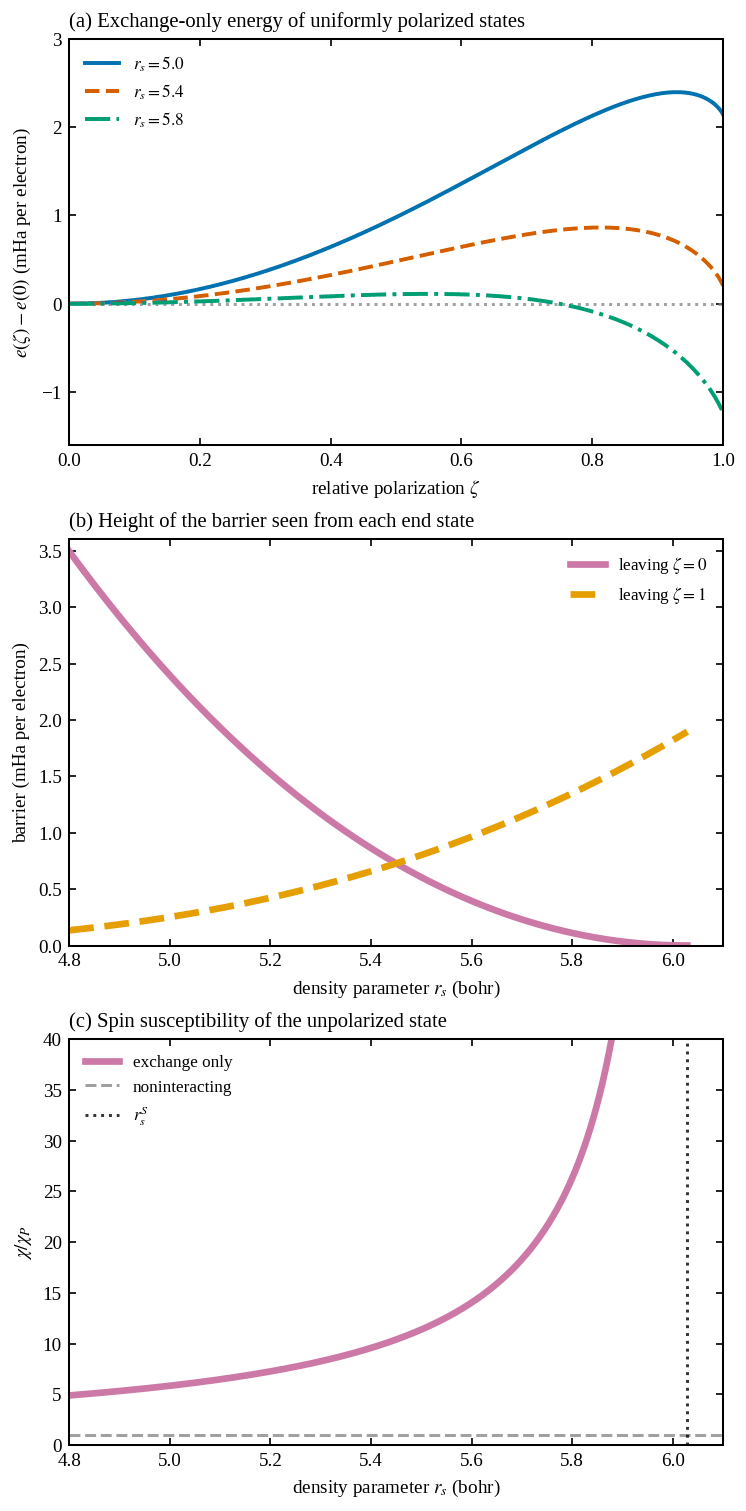

**Prediction: what a heavier electron would do.** Suppose you want a model electron gas at $r_s=5.0$ that holds its unpolarized state ($\zeta=0$) and its fully polarized state ($\zeta=1$) equally well. The density is fixed, but the electron mass $m$, in units of the free-electron mass, is yours to choose.

The blue curve in (a) shows the task at $m=1$: the climb from the left end to the top is far higher than the climb from the right end. Polarizing costs kinetic energy, which scales as $1/m$, and gains exchange energy, which at fixed density doesn't depend on $m$. A larger mass therefore pulls the right end down.

The required mass can be read from (b). With $e$ the energy per electron, the two scalings combine into

$$e_m(r_s,\zeta)=m\,e_1(m\,r_s,\zeta).$$

A gas of mass $m$ at $r_s=5.0$ thus behaves like the drawn gas at $5.0\,m$, with all energies multiplied by $m$. Find where the two barrier curves cross and divide that $r_s$ by 5.0. The design value is $m\approx1.09$.

Redrawn for this mass, the figure should change as follows:

- **(a)** The blue curve ends on the dotted zero line, with its top moved left to $\zeta\approx0.8$. Its shape is close to that of the present orange curve.
- **(b)** The crossing sits at $r_s=5.0$, at a height of about 0.8 mHa per electron. A 9% heavier electron cuts the barrier out of $\zeta=0$ to about a third and roughly triples the one out of $\zeta=1$.
- **(c)** The divergence moves to $r_s\approx6.03/1.09\approx5.5$. At $r_s=5.0$, $\chi/\chi_P$ rises from about 6 to about 10, with $\chi_P$ the noninteracting susceptibility for the new mass.

Don't overshoot: at $m\approx6.03/5.0\approx1.21$ the unpolarized state loses its barrier altogether.

This recipe is for an exchange-only gas restricted to uniform polarization. Correlation strongly reduces the spin response, so the value isn't a specification for a real material.